Choosing the final tetrahedron in a warped heavy-hole band

Problem

In a full-band Monte Carlo step, a hole of energy E₀ = 30 meV absorbs an optical phonon. Hole energies count positive from the band edge at k = 0. The band is a model of the germanium heavy-hole type,

E(k) = (ħ²/2m₀)[Ak² − √(B²k⁴ + C²(kx²ky² + ky²kz² + kz²kx²))],   (1)

with the free-electron mass m₀ and the assumed parameters A = 13, B = 8, C = 13. The results below belong to this model. The phonon wavenumber is ν = 300.9 cm⁻¹ (TO frequency of germanium at 300 K, compiled value, Ioffe Institute), taken as independent of wave vector. Take the band as twofold degenerate, the final states as empty, and the squared matrix element as equal for all of them.

The band table stores (1) on a cubic mesh of spacing Δ = 0.1 nm⁻¹ and interpolates linearly inside tetrahedra. Consider the cube whose corners, labelled uvw with u, v, w = 0 or 1, lie at

k = Δ(6 + u, 3 + v, 1 + w).

It is cut into six tetrahedra of volume τ = Δ³/6, one for each order of the three axial steps from 000 to 111. The order zxy, for example, gives the corners 000, 001, 101, 111.

(a) Derive the k-volume per unit energy, g(E), of a tetrahedron with distinct corner energies.
(b) Find the six weights g at the final energy, and the cube's contribution to the density of states.
(c) Given that the final state lies in this cube, select its tetrahedron with the uniform random number r = 0.6.
(d) Check the selected weight from the area of the constant-energy surface.

Solution

(a) Number the corners k₁ to k₄ so that E₁ < E₂ < E₃ < E₄, and write Eᵢⱼ = Eᵢ − Eⱼ. Let ε(k) be the linear function that takes these corner values, and Ω(E) the volume within the tetrahedron where ε < E. Then

g(E) = ∫ δ(ε(k) − E) d³k = dΩ/dE,   (2)

with the integral taken over the tetrahedron. Outside the interval from E₁ to E₄, g = 0.

For E₁ < E < E₂, the plane ε = E cuts off a small tetrahedron at corner 1. Its edges are the fractions (E − E₁)/E₂₁, (E − E₁)/E₃₁ and (E − E₁)/E₄₁ of the full edges. Volume scales with the product of these fractions, so Ω = τ(E − E₁)³/(E₂₁E₃₁E₄₁) and

g = 3τ(E − E₁)²/(E₂₁E₃₁E₄₁).   (3)

For E₂ < E < E₃, this growing tetrahedron protrudes through the face 234. The excess is a tetrahedron with its apex at corner 2, spanned by k₂ − k₁, k₃ − k₂ and k₄ − k₂, scaled by (E − E₂)/E₂₁, (E − E₂)/E₃₂ and (E − E₂)/E₄₂. The unscaled vectors have a triple product of magnitude 6τ, so subtracting the excess leaves

Ω = τ[(E − E₁)³/(E₂₁E₃₁E₄₁) − (E − E₂)³/(E₂₁E₃₂E₄₂)].

On differentiating and collecting terms, E₂₁ cancels:

g = [3τ/(E₄₁E₃₂)] [(E − E₁)(E₃ − E)/E₃₁ + (E − E₂)(E₄ − E)/E₄₂].   (4)

For E₃ < E < E₄, the region ε > E is a small tetrahedron at corner 4. Hence Ω = τ − τ(E₄ − E)³/(E₄₁E₄₂E₄₃) and

g = 3τ(E₄ − E)²/(E₄₁E₄₂E₄₃).   (5)

The three pieces join continuously at E₂ and E₃, and their integral over energy is τ.

(b) The phonon energy is hcν = 37.31 meV, so the final energy is E′ = E₀ + hcν = 67.31 meV. The volume is τ = 1.667 × 10⁻⁴ nm⁻³. With ħ²Δ²/2m₀ = 0.3810 meV, equation (1) gives the corner energies in ascending order:

corner   energy (meV)
001      56.50
011      57.44
000      58.40
010      58.79
111      77.48
101      78.56
110      79.32
100      81.08

The first four lie below E′ and the last four above it. A tetrahedron with one, two or three corners below E′ takes equation (3), (4) or (5), respectively. For zxy, equation (4) gives

g = 3 × 1.667 × 10⁻⁴ nm⁻³ × (5.241 meV + 4.974 meV)/(22.07 meV × 19.08 meV) = 0.0121 nm⁻³ eV⁻¹.

The six weights are:

order   corners 1, 2, 3, 4    equation   g (nm⁻³ eV⁻¹)
xyz     000, 111, 110, 100    (3)        0.00438
xzy     000, 111, 101, 100    (3)        0.00455
yxz     000, 010, 111, 110    (4)        0.01245
zxy     001, 000, 111, 101    (4)        0.01213
yzx     011, 000, 010, 111    (5)        0.00724
zyx     001, 011, 000, 111    (5)        0.00645

Their sum is G = 0.0472 nm⁻³ eV⁻¹. A twofold degenerate band has 2/(2π)³ states per unit k-volume and unit crystal volume, so the cube contributes

D = 2G/(2π)³ = 3.80 × 10¹⁷ cm⁻³ eV⁻¹.

(c) With equal matrix elements and empty final states, Fermi's golden rule makes the rate into each tetrahedron a common constant times g(E′). The probability within the cube is therefore P = g/G:

order   P       running sum
xyz     0.093   0.093
xzy     0.096   0.189
yxz     0.264   0.453
zxy     0.257   0.710
yzx     0.153   0.863
zyx     0.137   1.000

The first running sum that exceeds r = 0.6 selects the tetrahedron zxy.

The final energy E′ decides which tetrahedra are favored, as the plot of the six weights (3) to (5) shows for the fixed corner energies of this cube. Every curve encloses the same area τ, but yzx and zyx peak near the bottom of the cube's range, 56.50 to 81.08 meV, and xyz and xzy near the top. The marked energy E′ = 67.31 meV lies near the middle, where yxz and zxy carry the largest weights.

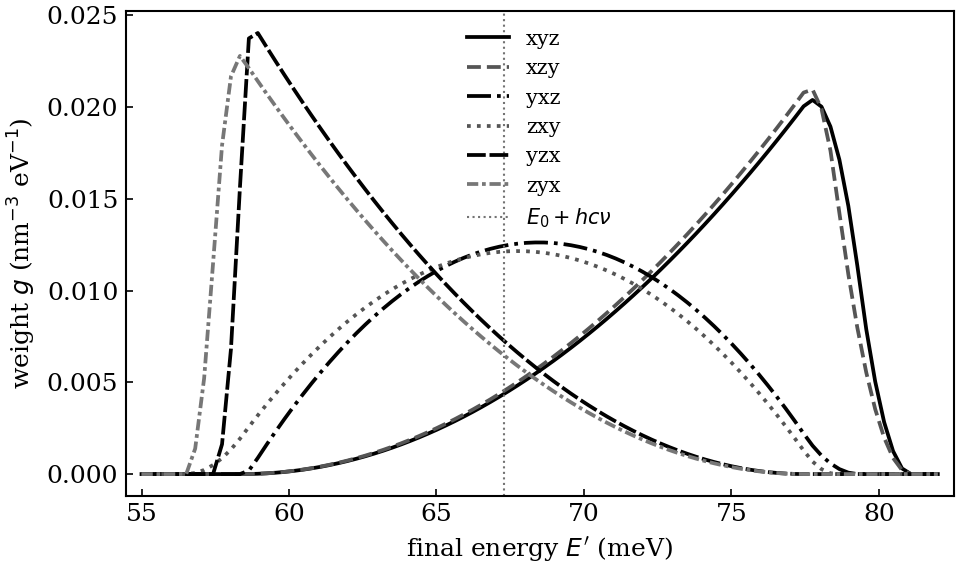

(d) The gradient of ε is constant in a tetrahedron, so (2) equals S/|∇ε|, where S is the area of the section ε = E′. In zxy this section is a quadrilateral with the vertices

pᵢⱼ = kᵢ + (kⱼ − kᵢ)(E′ − Eᵢ)/(Eⱼ − Eᵢ),   i = 1, 2;  j = 3, 4.

Its diagonals give S = ½|(p₂₄ − p₁₃) × (p₂₃ − p₁₄)| = 0.002689 nm⁻². The three axial edges give ∇ε = (E₄ − E₁, E₃ − E₄, E₁ − E₂)/Δ, of magnitude 0.2217 eV nm. Thus S/|∇ε| = 0.0121 nm⁻³ eV⁻¹, in agreement with (4).

Each area element dS carries the weight dS/|∇ε|, so the final wave vector is drawn uniformly from this quadrilateral.